\section*{Smearing a Dirac cone: the cubic width term}

\textbf{Problem.} A two-dimensional crystal has the density of states $D(\varepsilon)=A|\varepsilon|$ per unit area and is charge neutral. Its occupations are smeared with a kernel of width $\sigma$. Find how the energy $E$ and the generalized free energy $F$ depend on $\sigma$, find the combination of $E$ and $F$ that returns the unsmeared energy $E_0$, and decide whether a Methfessel--Paxton kernel of some finite order removes the width dependence. Evaluate the result for the Dirac model of graphene.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The single-particle spectrum is fixed, so it does not change with $\sigma$, and the Brillouin-zone sum is replaced by an integral over $D(\varepsilon)$. Spin and valley degeneracies are contained in $A$. Energies are measured from the Dirac point, and $D(\varepsilon)=A|\varepsilon|$ holds at all $\varepsilon$.
\item The kernel $w(t)$ is real, even and normalized, $\int_{-\infty}^{\infty}w(t)\,dt=1$. It may take negative values, but $\int|t|^3|w(t)|\,dt$ is finite. The width satisfies $\sigma>0$ unless stated otherwise.
\item With chemical potential $\mu$ and $x=(\varepsilon-\mu)/\sigma$, the occupation and the generalized entropy of one state are
\begin{equation}
f(x)=\int_x^{\infty}w(t)\,dt,\qquad s(x)=\int_x^{\infty}t\,w(t)\,dt .
\label{eq:fs}
\end{equation}
\item $E$ is the sum of occupied single-particle energies, $S$ is the sum of $s$ over all states, and $F=E-\sigma S$. All three are taken per unit area. $E_0$ belongs to the step occupation, with $\varepsilon<0$ filled and $\varepsilon>0$ empty.
\end{enumerate}

The lower cone has no bottom, so $E$ and $E_0$ are each infinite. The differences $E-E_0$ and $F-E_0$ are therefore defined by subtracting the two contributions state by state before integrating over energy. The moments of the kernel are written
\begin{equation}
M_q=\int_{-\infty}^{\infty}|t|^q\,w(t)\,dt .
\end{equation}

For the Fermi--Dirac kernel, $w=-df/dt$ with $f=1/(e^t+1)$, so that $t=\ln[(1-f)/f]$. Changing the variable from $t$ to $f$ in the second integral of \eqref{eq:fs} gives
\begin{equation}
s=\int_0^{f}\ln\frac{1-f'}{f'}\,df'=-f\ln f-(1-f)\ln(1-f).
\end{equation}
This is the entropy of a fermion state in units of $k_{\mathrm B}$. For this kernel $\sigma=k_{\mathrm B}T$, and $F$ is the Helmholtz free energy.

\subsection*{(a) Chemical potential and symmetry}

Because $w$ is even and normalized,
\begin{equation}
f(-x)=1-f(x),\qquad s(-x)=s(x).
\label{eq:sym}
\end{equation}
The second relation follows because $t\,w(t)$ is odd and its integral from $-x$ to $x$ vanishes.

Set $\mu=0$. The number of electrons above the Dirac point minus the number of holes below it is
\begin{equation}
A\int_0^{\infty}\varepsilon\left\{f\!\left(\frac{\varepsilon}{\sigma}\right)-\left[1-f\!\left(-\frac{\varepsilon}{\sigma}\right)\right]\right\}d\varepsilon=0 .
\end{equation}
Thus $\mu=0$ satisfies the neutrality condition at every width. This symmetric solution is used from here on.

\subsection*{(b) Energy, entropy and free energy}

A state at $\varepsilon>0$ is empty in the reference, so it changes the energy by $\varepsilon f(\varepsilon/\sigma)$. A state at $-\varepsilon$ is filled in the reference, so it changes the energy by
\begin{equation}
-\varepsilon\left[f\!\left(-\frac{\varepsilon}{\sigma}\right)-1\right]=\varepsilon f\!\left(\frac{\varepsilon}{\sigma}\right).
\end{equation}
The two halves of the cone contribute equally. With $\varepsilon=\sigma x$,
\begin{equation}
E-E_0=A\sigma^3\int_0^{\infty}2x^2\int_x^{\infty}w(t)\,dt\,dx .
\end{equation}
The integration region is $0<x<t$. The finite third absolute moment makes the double integral absolutely convergent, so Fubini's theorem allows the order to be exchanged:
\begin{equation}
E-E_0=A\sigma^3\int_0^{\infty}w(t)\left(\int_0^t 2x^2\,dx\right)dt
=A\sigma^3\,\frac23\int_0^{\infty}t^3w(t)\,dt
=\frac{A\sigma^3}{3}M_3 .
\label{eq:E}
\end{equation}
The last step uses the evenness of $w$, which gives $M_3=2\int_0^\infty t^3w\,dt$.

The entropy is treated in the same way. Since $s$ is even, both halves again contribute equally:
\begin{equation}
S=A\sigma^2\int_0^{\infty}2x\int_x^{\infty}t\,w(t)\,dt\,dx
=A\sigma^2\int_0^{\infty}t^3w(t)\,dt
=\frac{A\sigma^2}{2}M_3 .
\label{eq:S}
\end{equation}
Subtracting $\sigma S$ from \eqref{eq:E} gives the free energy:
\begin{equation}
\boxed{F-E_0=\left(\frac13-\frac12\right)A\sigma^3M_3=-\frac{A\sigma^3}{6}M_3 .}
\label{eq:F}
\end{equation}
Differentiating \eqref{eq:F} gives $-dF/d\sigma=A\sigma^2M_3/2$, which agrees with \eqref{eq:S}.

\subsection*{(c) Why the dependence is non-analytic}

Extend the width to negative values by using the broadened kernel $|\sigma|^{-1}w(\varepsilon/\sigma)$. It is unchanged when $\sigma$ is replaced by $-\sigma$, because $w$ is even. The free energy must then be an even function of the width, and \eqref{eq:F} becomes
\begin{equation}
F-E_0=-\frac{A M_3}{6}|\sigma|^3=-\frac{A M_3}{6}(\sigma^2)^{3/2}.
\end{equation}
If $M_3\neq0$, the third derivative jumps from $+AM_3$ to $-AM_3$ as $\sigma$ passes through zero from below. No Taylor series in $\sigma$ about zero represents this function on both sides, and no Taylor series in $\sigma^2$ represents it for $\sigma>0$.

The origin of the term is seen by replacing the cone with $D(\varepsilon)=B|\varepsilon|^p$, where $p$ is a non-negative integer and $\int|t|^{p+2}|w|\,dt$ is finite. The symmetry argument is unchanged. The inner integrals are now
\begin{equation}
\int_0^t x^{p+1}dx=\frac{t^{p+2}}{p+2},\qquad
\int_0^t x^p(t-x)\,dx=\frac{t^{p+2}}{(p+1)(p+2)} .
\end{equation}
The first belongs to $E$. The second belongs to $F$, since one state contributes $\sigma[xf(x)-s(x)]=-\sigma\int_x^\infty(t-x)w(t)\,dt$. Hence
\begin{equation}
E-E_0=\frac{B\sigma^{p+2}M_{p+2}}{p+2},\qquad
F-E_0=-\frac{B\sigma^{p+2}M_{p+2}}{(p+1)(p+2)} .
\label{eq:p}
\end{equation}
Even $p$, for which $|\varepsilon|^p=\varepsilon^p$ is a polynomial, gives even powers of the width. The cusp of $|\varepsilon|$ gives the odd power.

\subsection*{(d) Extrapolation to zero width}

Equations \eqref{eq:E} and \eqref{eq:F} give $E-E_0=-2(F-E_0)$. Solving for $E_0$,
\begin{equation}
\boxed{E_0=F+\frac{E-F}{3}.}
\label{eq:extra}
\end{equation}
The moment $M_3$ has cancelled, so the same combination applies to every kernel that satisfies the premises, including kernels with negative $M_3$.

For a constant density of states, $p=0$ in \eqref{eq:p} gives $E-E_0=-(F-E_0)$, and therefore $E_0=(E+F)/2$. Applied to the cone, that average leaves the error
\begin{equation}
\frac{E+F}{2}-E_0=\frac12\left(\frac13-\frac16\right)A\sigma^3M_3=\frac{A\sigma^3}{12}M_3 .
\label{eq:half}
\end{equation}

\subsection*{(e) Third moments of three kernels}

\textbf{Fermi--Dirac.} Integrate by parts with $w=-df/dt$. The boundary term $t^3f$ vanishes at $t=0$ and at infinity, so
\begin{equation}
M_3=2\int_0^{\infty}t^3\left(-\frac{df}{dt}\right)dt=6\int_0^{\infty}\frac{t^2}{e^t+1}\,dt .
\end{equation}
For $t>0$, $1/(e^t+1)=\sum_{k\ge1}(-1)^{k+1}e^{-kt}$. The partial sums of this alternating series lie between $0$ and $e^{-t}$, so dominated convergence permits integration term by term:
\begin{equation}
M_3=6\sum_{k=1}^{\infty}(-1)^{k+1}\frac{2}{k^3}
=12\left(1-\frac{2}{2^3}\right)\zeta(3)=9\,\zeta(3).
\end{equation}
The factor in parentheses arises because the alternating sum equals the full sum minus twice its even-$k$ part.

\textbf{Gaussian.} For $w=e^{-t^2}/\sqrt\pi$, the substitution $u=t^2$ gives
\begin{equation}
M_3=\frac{2}{\sqrt\pi}\int_0^{\infty}t^3e^{-t^2}dt
=\frac1{\sqrt\pi}\int_0^{\infty}u\,e^{-u}du=\frac1{\sqrt\pi}.
\end{equation}

\textbf{First-order Methfessel--Paxton.} Here $w=(\tfrac32-t^2)e^{-t^2}/\sqrt\pi$. The same substitution gives
\begin{equation}
M_3=\frac1{\sqrt\pi}\int_0^{\infty}\left(\frac32u-u^2\right)e^{-u}du
=\frac1{\sqrt\pi}\left(\frac32-2\right)=-\frac1{2\sqrt\pi}.
\end{equation}
The sign is reversed, so $F$ lies above $E_0$ and $E$ lies below it.

\subsection*{(f) Every finite Hermite order keeps the cubic term}

The Methfessel--Paxton kernel of order $N$ is
\begin{equation}
w_N(t)=\sum_{n=0}^{N}\frac{(-1)^n}{n!\,4^n\sqrt\pi}\,H_{2n}(t)\,e^{-t^2},
\label{eq:MP}
\end{equation}
with the Hermite polynomials defined by $H_m(t)e^{-t^2}=(-1)^m\,d^m e^{-t^2}/dt^m$. Introduce a Gaussian with parameter $b>0$,
\begin{equation}
g_b(t)=\frac{e^{-t^2/b}}{\sqrt{\pi b}} .
\end{equation}
Direct differentiation gives
\begin{equation}
\frac{\partial g_b}{\partial b}=\left(\frac{t^2}{b^2}-\frac1{2b}\right)g_b
=\frac14\frac{\partial^2g_b}{\partial t^2}.
\end{equation}
Applying this relation $n$ times and setting $b=1$ turns each term of \eqref{eq:MP} into a derivative with respect to $b$:
\begin{equation}
w_N(t)=\sum_{n=0}^{N}\frac{(-1)^n}{n!}\left.\frac{\partial^n g_b(t)}{\partial b^n}\right|_{b=1}.
\end{equation}
This is the Taylor polynomial of degree $N$ in $b$, constructed about $b=1$ and evaluated at $b=0$.

The moments of $g_b$ follow by scaling $t=\sqrt b\,y$:
\begin{equation}
\int_{-\infty}^{\infty}|t|^q g_b(t)\,dt=\frac{\Gamma\!\left(\frac{q+1}{2}\right)}{\sqrt\pi}\,b^{q/2}.
\end{equation}
For $b$ near 1, the $b$-derivatives of the integrand are bounded by an integrable function, a polynomial in $|t|$ times a fixed Gaussian. Differentiation under the integral is therefore allowed. Expanding $b^{q/2}$ about $b=1$ and setting $b=0$ yields
\begin{equation}
M_q^{(N)}=\frac{\Gamma\!\left(\frac{q+1}{2}\right)}{\sqrt\pi}\sum_{n=0}^{N}(-1)^n\binom{q/2}{n}
=\frac{\Gamma\!\left(\frac{q+1}{2}\right)}{\sqrt\pi}(-1)^N\binom{q/2-1}{N}.
\label{eq:Mq}
\end{equation}
The sum was evaluated with Pascal's rule $\binom{a}{n}=\binom{a-1}{n}+\binom{a-1}{n-1}$, which makes consecutive terms cancel and leaves the last one.

First take even $q$ with $q/2=j$ and $1\le j\le N$. Then $\binom{j-1}{N}=0$, because the upper index is a non-negative integer smaller than $N$. These even moments vanish. By \eqref{eq:p}, the kernel $w_N$ removes the contribution of any term $B\varepsilon^{2(j-1)}$ in the density of states with $j$ in this range.

Now take $q=3$. Since $\Gamma(2)=1$,
\begin{equation}
\boxed{M_3^{(N)}=\frac{(-1)^N}{\sqrt\pi}\binom{1/2}{N}
=\frac1{\sqrt\pi}\prod_{k=1}^{N}\frac{k-\frac32}{k},}
\label{eq:M3N}
\end{equation}
where the empty product for $N=0$ equals 1. No factor vanishes, because $k$ is an integer. Hence $M_3^{(N)}\neq0$ at every finite order, and the cubic term survives. The orders $N=0$ and $N=1$ reproduce the two values found in part (e).

The factor with $k=1$ is $-\tfrac12$, while all later factors lie between 0 and 1. For $N\ge1$ the moment is therefore negative, and its magnitude decreases with each further order. The later factors are $1-3/(2k)$, and $\sum_k 3/(2k)$ diverges, so the product tends to zero as $N\to\infty$. Raising the order reduces the coefficient of $\sigma^3$ but leaves the power unchanged.

\subsection*{(g) Numerical illustration: the Dirac model of graphene}

Take two cones with $|\varepsilon|=\hbar v k$ and two spin states, with an assumed velocity $v=10^{6}\ \mathrm{m\,s^{-1}}$. The number of states per unit area between the Dirac point and energy $\varepsilon>0$ is
\begin{equation}
n(\varepsilon)=4\,\frac{\pi k^2}{(2\pi)^2}=\frac{\varepsilon^2}{\pi\hbar^2v^2},
\end{equation}
and its derivative is $D(\varepsilon)=A\varepsilon$ with
\begin{equation}
A=\frac{2}{\pi\hbar^2v^2}=1.47\ \mathrm{eV^{-2}\,nm^{-2}} .
\end{equation}
Let the width be $\sigma=0.1\ \mathrm{eV}$ for each kernel. Equations \eqref{eq:E}, \eqref{eq:F} and \eqref{eq:half} give the following values, with energies in $\mathrm{meV\,nm^{-2}}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Kernel & $M_3$ & $F-E_0$ & $E-E_0$ & $\frac12(E+F)-E_0$\\
\hline
Fermi--Dirac & $10.8$ & $-2.65$ & $5.30$ & $1.32$\\
Gaussian & $0.564$ & $-0.138$ & $0.276$ & $0.0691$\\
Methfessel--Paxton, $N=1$ & $-0.282$ & $0.0691$ & $-0.138$ & $-0.0345$\\
\hline
\end{tabular}
\end{center}

In each row the combination \eqref{eq:extra} returns $E_0$, while the equal-weight average leaves the error in the last column. Every energy in the table is proportional to $\sigma^3$. These energies belong to the Dirac model with the assumed velocity.

At every nonzero width $E$ lies twice as far above $E_0$ as $F$ lies below it, here for the Fermi--Dirac kernel with $v=10^{6}\ \mathrm{m\,s^{-1}}$ held fixed. Plotted against $\sigma$ along with these two differences are the errors of the equal-weight average, which also grows as $\sigma^3$, and of the combination \eqref{eq:extra}, which stays at zero.

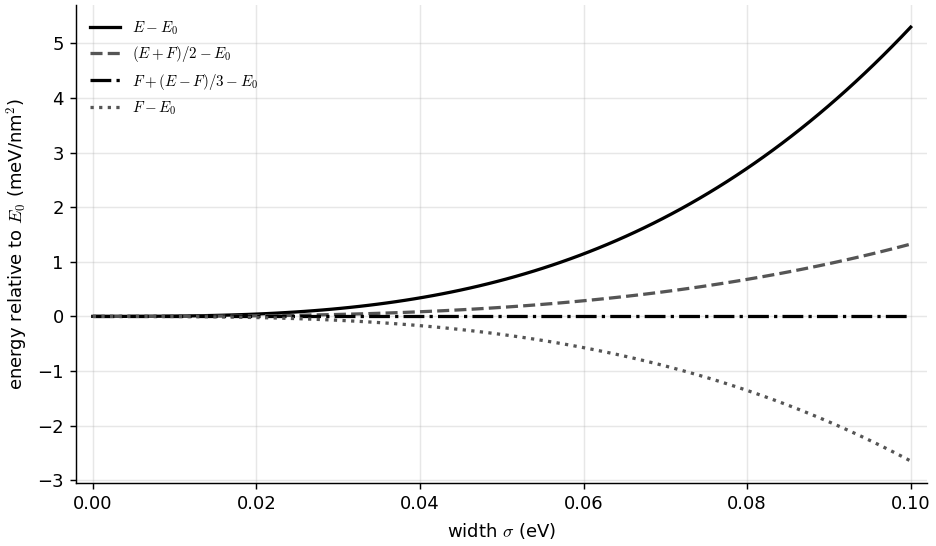

